# Vector current matching and threshold factorisation for $e^+e^-\to\tau^+\tau^-$

## Statement

Let $m$ be the τ mass and $v$ the velocity of each τ in the centre-of-mass frame. At leading order in $v$ the current that creates the pair is

$$
\bar\tau\gamma^i\tau\;\to\;c_v\,\psi^\dagger\sigma^i\chi ,\qquad c_v=1-\frac{2\alpha}{\pi}+O(\alpha^2),
$$

where $\psi^\dagger$ creates a $\tau^-$ and $\chi$ creates a $\tau^+$. Coulomb exchange multiplies the S-wave rate by the squared pair wave function at the origin. Relative to the rate without photon exchange between the τ leptons,

$$
K=\Big(1-\frac{4\alpha}{\pi}\Big)\frac{X}{1-e^{-X}},\qquad X=\frac{\pi\alpha}{v}.
$$

## Premises and conventions

- Units have $\hbar=c=1$, $e^2=4\pi\alpha$, and the metric is $(+,-,-,-)$. Loop integrals are taken in $d=4-2\varepsilon$ dimensions and Feynman gauge. Each propagator denominator carries $+i0$.
- One virtual photon creates the pair. The τ is treated as stable. Corrections to the initial state, photon exchange between initial and final leptons, vacuum polarisation, weak exchange and real radiation are left out.
- The matching coefficient is kept to first order in $\alpha$. In the effective theory $\alpha/v$ is kept to all orders through the Coulomb potential, and terms suppressed by powers of $v$ are dropped.

## Proof

### 1. The vertex and its regions

The outgoing momenta are $p_1=(E,\mathbf p)$ for $\tau^-$ and $p_2=(E,-\mathbf p)$ for $\tau^+$. The one-loop vertex is

$$
\delta\Gamma^\mu=-ie^2\!\int\!\frac{d^dk}{(2\pi)^d}\,
\frac{\gamma^\alpha(\slashed p_1+\slashed k+m)\gamma^\mu(\slashed k-\slashed p_2+m)\gamma_\alpha}{k^2\,(k^2+2p_1\!\cdot k)\,(k^2-2p_2\!\cdot k)},
$$

taken between $\bar u(p_1)$ and $v(p_2)$. For small $v$ it splits into regions.

- **Hard**, $k\sim m$: the integrand is expanded in $\mathbf p$. The leading term has $p_1=p_2=p=(m,\mathbf 0)$ and is of order $v^0$.
- **Potential**, $k_0\sim mv^2$, $|\mathbf k|\sim mv$: the leading term is of order $1/v$. Parity forbids an odd number of additional spatial momenta, so the next term is smaller by $v^2$ and gives nothing at order $v^0$.
- **Soft and ultrasoft**, $k_0\sim|\mathbf k|\sim mv$ or $mv^2$: the lepton denominators become $\pm2mk_0$. The photon pole gives an integral proportional to $\int d^{d-1}k/|\mathbf k|^3$. It has no scale and vanishes in dimensional regularisation.

The effective theory reproduces the potential region. Its own on-shell field renormalisation is scaleless and equals one. Hence $c_v$ is one plus the hard vertex, including the field renormalisation $Z_2$ of the full theory.

### 2. Integrals needed

Define

$$
I(a,b)=\int\!\frac{d^dk}{i\pi^{d/2}}\frac{1}{(-k^2)^a(-k^2-2p\cdot k)^b},\qquad p^2=m^2 .
$$

With Feynman parameter $x$ for the second factor, the combined denominator is $-(k+xp)^2+x^2m^2$. After the shift of $k$, the momentum integral gives

$$
I(a,b)=\frac{\Gamma(a+b-\frac d2)}{\Gamma(a)\Gamma(b)}\,m^{d-2a-2b}\int_0^1\!dx\,x^{d-2a-b-1}(1-x)^{a-1},
$$

and the beta integral yields

$$
I(a,b)=m^{d-2a-2b}\,\frac{\Gamma(a+b-\frac d2)\,\Gamma(d-2a-b)}{\Gamma(b)\,\Gamma(d-a-b)} .
$$

Analytic continuation in $a$ and $d$ covers the remaining cases. Set $m=1$ in the integrals and write $G=\Gamma(2-\frac d2)$. Then

$$
I(2,1)=\frac{G}{2(5-d)},\quad I(1,1)=\frac{G}{d-3},\quad I(0,1)=-\frac{2G}{d-2},
$$

$$
I(1,2)=-\frac G2,\quad I(0,2)=G,\quad I(-1,2)=-\frac{2(d-1)G}{d-2}.
$$

### 3. Hard vertex at threshold

From $\bar u\slashed p=m\bar u$ and $\slashed pv=-mv$ follow

$$
\bar u\gamma^\alpha(\slashed p+m)=2p^\alpha\bar u,\qquad (m-\slashed p)\gamma_\alpha v=-2p_\alpha v .
$$

The numerator is therefore

$$
(2p^\alpha+\gamma^\alpha\slashed k)\gamma^\mu(\slashed k\gamma_\alpha-2p_\alpha)
=-4m^2\gamma^\mu-4mk^\mu+(2-d)\slashed k\gamma^\mu\slashed k ,
$$

where $\gamma^\alpha\slashed k\gamma^\mu\slashed k\gamma_\alpha=(2-d)\slashed k\gamma^\mu\slashed k$ was used. The two spinor equations give $m\bar uv=\bar u\slashed pv=-m\bar uv$, so $\bar uv=0$ and the term in $k^\mu$ drops out.

Next, $\slashed k\gamma^\mu\slashed k=2k^\mu\slashed k-k^2\gamma^\mu$. For spatial $\mu$, integration replaces $k^\mu\slashed k$ by $\gamma^\mu[k^2-(p\cdot k)^2/m^2]/(d-1)$. The coefficient of $\gamma^\mu$ becomes

$$
-4m^2+\frac{d-2}{d-1}\Big[(d-3)k^2+\frac{2(p\cdot k)^2}{m^2}\Big].
$$

Let $D_\pm=k^2\pm2p\cdot k$. Since $D_++D_-=2k^2$ and $D_+D_-=k^4-4(p\cdot k)^2$,

$$
\frac1{D_+D_-}=\frac1{2k^2}\Big(\frac1{D_+}+\frac1{D_-}\Big),\qquad
\frac{(p\cdot k)^2}{k^2D_+D_-}=\frac14\Big(\frac{k^2}{D_+D_-}-\frac1{k^2}\Big).
$$

The last term is scaleless. The substitution $k\to-k$ exchanges $D_+$ and $D_-$, so under the integral

$$
\frac{1}{k^2D_+D_-}\to-I(2,1),\quad \frac{k^2}{k^2D_+D_-}\to I(1,1),\quad \frac{(p\cdot k)^2}{k^2D_+D_-}\to-\frac14I(0,1).
$$

The prefactor is $-ie^2\,d^dk/(2\pi)^d=e^2(4\pi)^{-d/2}\,d^dk/(i\pi^{d/2})$. Thus $\delta\Gamma^i=\Lambda_{\rm th}\gamma^i$ with

$$
\Lambda_{\rm th}=\frac{e^2}{(4\pi)^{d/2}}\Big\{4I(2,1)+\frac{d-2}{d-1}\Big[(d-3)I(1,1)-\frac12I(0,1)\Big]\Big\}
=\frac{e^2G}{(4\pi)^{d/2}}\Big(1+\frac{2}{5-d}\Big).
$$

### 4. Field renormalisation

The Ward identity fixes the charge of a single on-shell τ at zero momentum transfer: $Z_2(1+\Lambda_0)=1$ to first order. Here $\Lambda_0$ is the coefficient of $\gamma^\mu$ in the vertex between $\bar u(p)$ and $u(p)$. Both lepton denominators are now $D_+$, and the numerator is

$$
(2p^\alpha+\gamma^\alpha\slashed k)\gamma^\mu(\slashed k\gamma_\alpha+2p_\alpha)
=4m^2\gamma^\mu+4mk^\mu+(2-d)\slashed k\gamma^\mu\slashed k .
$$

Contract with $p_\mu$ and divide by $\bar u\slashed pu=m\bar uu$. After integration $(p\cdot k)\slashed k$ becomes $(p\cdot k)^2\slashed p/m^2$, so the coefficient is

$$
4m^2+4p\cdot k+(2-d)\Big[\frac{2(p\cdot k)^2}{m^2}-k^2\Big].
$$

Insert $2p\cdot k=D_+-k^2$, divide by $k^2D_+^2$ and drop the scaleless term. With $m=1$,

$$
\Lambda_0=\frac{e^2}{(4\pi)^{d/2}}\Big\{-4I(1,2)+2I(1,1)-2I(0,2)+(2-d)\Big[I(0,1)-\frac12I(-1,2)-I(0,2)\Big]\Big\}.
$$

The values of section 2 reduce this to

$$
\Lambda_0=\frac{e^2G}{(4\pi)^{d/2}}\Big(1+\frac2{d-3}\Big).
$$

### 5. Matching coefficient

The renormalised hard vertex is $Z_2(1+\Lambda_{\rm th})=1+\Lambda_{\rm th}-\Lambda_0$ to first order. With $d=4-2\varepsilon$ and $G=\Gamma(\varepsilon)$,

$$
\Lambda_{\rm th}-\Lambda_0=\frac{e^2\Gamma(\varepsilon)}{(4\pi)^{d/2}}\Big(\frac2{1+2\varepsilon}-\frac2{1-2\varepsilon}\Big)
=-\frac{e^2}{(4\pi)^{d/2}}\,\frac{8\,\Gamma(1+\varepsilon)}{1-4\varepsilon^2}.
$$

The poles have cancelled. At $\varepsilon\to0$ the factor $e^2/(4\pi)^2$ equals $\alpha/(4\pi)$, which gives $c_v=1-2\alpha/\pi$.

### 6. Potential region

At leading order the numerator is $-4m^2\gamma^i$ and the photon denominator is $-\mathbf k^2$. With $a=\mathbf k^2+2\mathbf p\cdot\mathbf k$ the lepton denominators are $\pm2mk_0-a+i0$. Closing the $k_0$ contour around one pole gives

$$
\int\frac{dk_0}{2\pi}\frac1{(2mk_0-a+i0)(-2mk_0-a+i0)}=\frac{i}{4m(a-i0)} .
$$

Hence $\delta\Gamma^i=\Lambda_{\rm pot}\gamma^i$ with, for $n=d-1$,

$$
\Lambda_{\rm pot}=e^2m\int\!\frac{d^nk}{(2\pi)^n}\frac1{\mathbf k^2(\mathbf k^2+2\mathbf p\cdot\mathbf k-i0)}
=e^2m\,\frac{\Gamma(2-\frac n2)}{(4\pi)^{n/2}}\,\frac{(-\mathbf p^2-i0)^{n/2-2}}{n-3}.
$$

The second form follows from one Feynman parameter $x$, since $\int_0^1x^{n-4}dx=1/(n-3)$. For $n=3-2\varepsilon$ the power contributes the phase $e^{i\pi(1/2+\varepsilon)}$, whose real part is $-\sin\pi\varepsilon$. Division by $n-3=-2\varepsilon$ gives $\pi/2$ in the limit. With $\Gamma(\frac12)/(4\pi)^{3/2}=1/(8\pi)$ and $|\mathbf p|=mv$ at leading order,

$$
\mathrm{Re}\,\Lambda_{\rm pot}=\frac{e^2m}{16|\mathbf p|}=\frac{\pi\alpha}{4v}.
$$

The imaginary part cancels in the squared amplitude at first order. The rate therefore receives $2\,\mathrm{Re}\,\Lambda_{\rm pot}=\pi\alpha/(2v)=X/2$.

### 7. Coulomb exchange to all orders

$\Lambda_{\rm pot}$ is the first term of the Born series for the pair wave function at the origin in the potential $-\alpha/r$. The full series is summed by the Schrödinger equation with reduced mass $m/2$. For the S-wave, with $u=r\psi$ up to a constant, $\rho=|\mathbf p|r$ and $\eta=\alpha/(2v)$,

$$
u''+\Big(1+\frac{2\eta}{\rho}\Big)u=0 .
$$

Setting $u=\rho e^{-i\rho}w$ and $z=2i\rho$ turns this into Kummer's equation $zw_{zz}+(2-z)w_z-(1+i\eta)w=0$. The regular solution with $u\to\rho$ at the origin is

$$
u=\rho\,e^{-i\rho}M(1+i\eta,2,2i\rho).
$$

For large $\rho$ the asymptotic form of $M$ gives

$$
u\to\rho e^{-i\rho}\Big[\frac{e^{2i\rho}(2i\rho)^{-1+i\eta}}{\Gamma(1+i\eta)}+\frac{(-2i\rho)^{-1-i\eta}}{\Gamma(1-i\eta)}\Big].
$$

The two terms are complex conjugates, each of modulus $e^{-\pi\eta/2}/(2|\Gamma(1+i\eta)|)$. So $u$ oscillates with amplitude $A=e^{-\pi\eta/2}/|\Gamma(1+i\eta)|$. The free solution with the same slope at the origin is $\sin\rho$, with amplitude 1. Normalising both to the same outgoing flux multiplies $|\psi(0)|^2$ by

$$
\frac1{A^2}=e^{\pi\eta}|\Gamma(1+i\eta)|^2=\frac{\pi\eta\,e^{\pi\eta}}{\sinh\pi\eta}=\frac{2\pi\eta}{1-e^{-2\pi\eta}} .
$$

Since $2\pi\eta=\pi\alpha/v=X$, this is $X/(1-e^{-X})$. Its expansion begins $1+X/2$, in agreement with section 6.

### 8. Factorised rate

The amplitude is $c_v$ times the wave function at the origin, so the rate is multiplied by $c_v^2\,X/(1-e^{-X})$. To first order in the hard correction, $c_v^2=1-4\alpha/\pi$. This proves the stated $K$.

Two-body phase space makes the rate without exchange proportional to $v$. As $v\to0$, $X/(1-e^{-X})$ approaches $X$, and $vK$ tends to $\pi\alpha(1-4\alpha/\pi)$. The S-wave rate thus starts at a nonzero value at threshold.

The threshold limit of the factorised rate is illustrated by plotting $vK$ against $v$ at fixed $\alpha=$ 0.0072974, together with the first-order form $v(1+X/2-4\alpha/\pi)$ and the rate factor $v$ without exchange. The factorised curve starts at 0.0227, while the first-order curve starts at only about half that value and approaches the factorised one as $v$ grows.

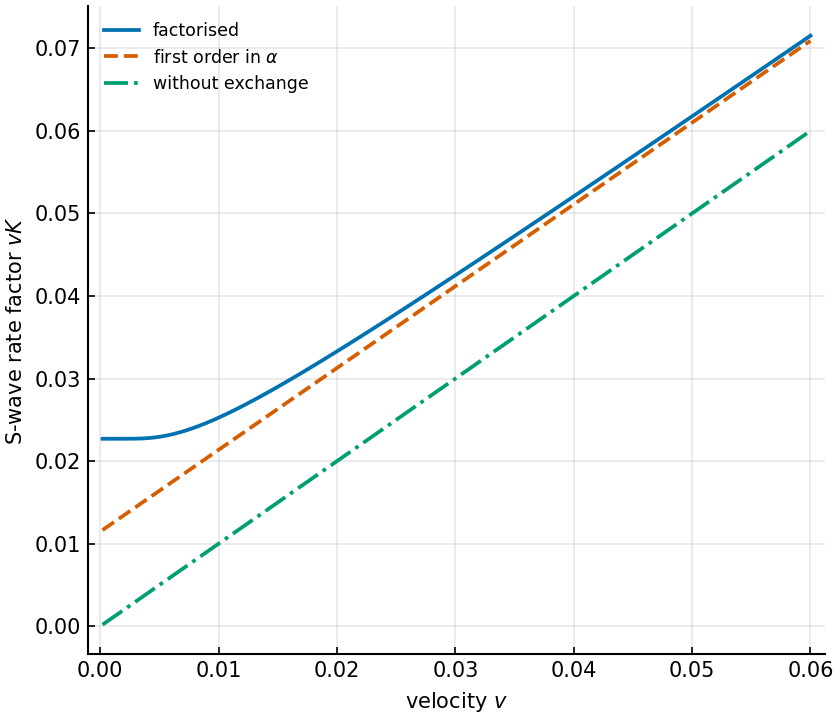

## Numerical illustration

Let the centre-of-mass energy be $\sqrt s=2m(1+\delta)$ with $\delta=$ 0.0002. The τ mass cancels in $v=\sqrt{1-4m^2/s}=\sqrt{1-(1+\delta)^{-2}}$.

| Quantity | Value |
|---|---|
| $\alpha$ | 0.0072974 |
| $v$ | 0.02000 |
| $X=\pi\alpha/v$ | 1.146 |
| Coulomb factor $X/(1-e^{-X})$ | 1.680 |
| hard factor $1-4\alpha/\pi$ | 0.99071 |
| $K$ | 1.665 |

The first-order expression $1+X/2-4\alpha/\pi$ gives 1.564 at the same energy. The factorised result is larger: Coulomb exchange and the hard correction together multiply the S-wave production rate by 1.665.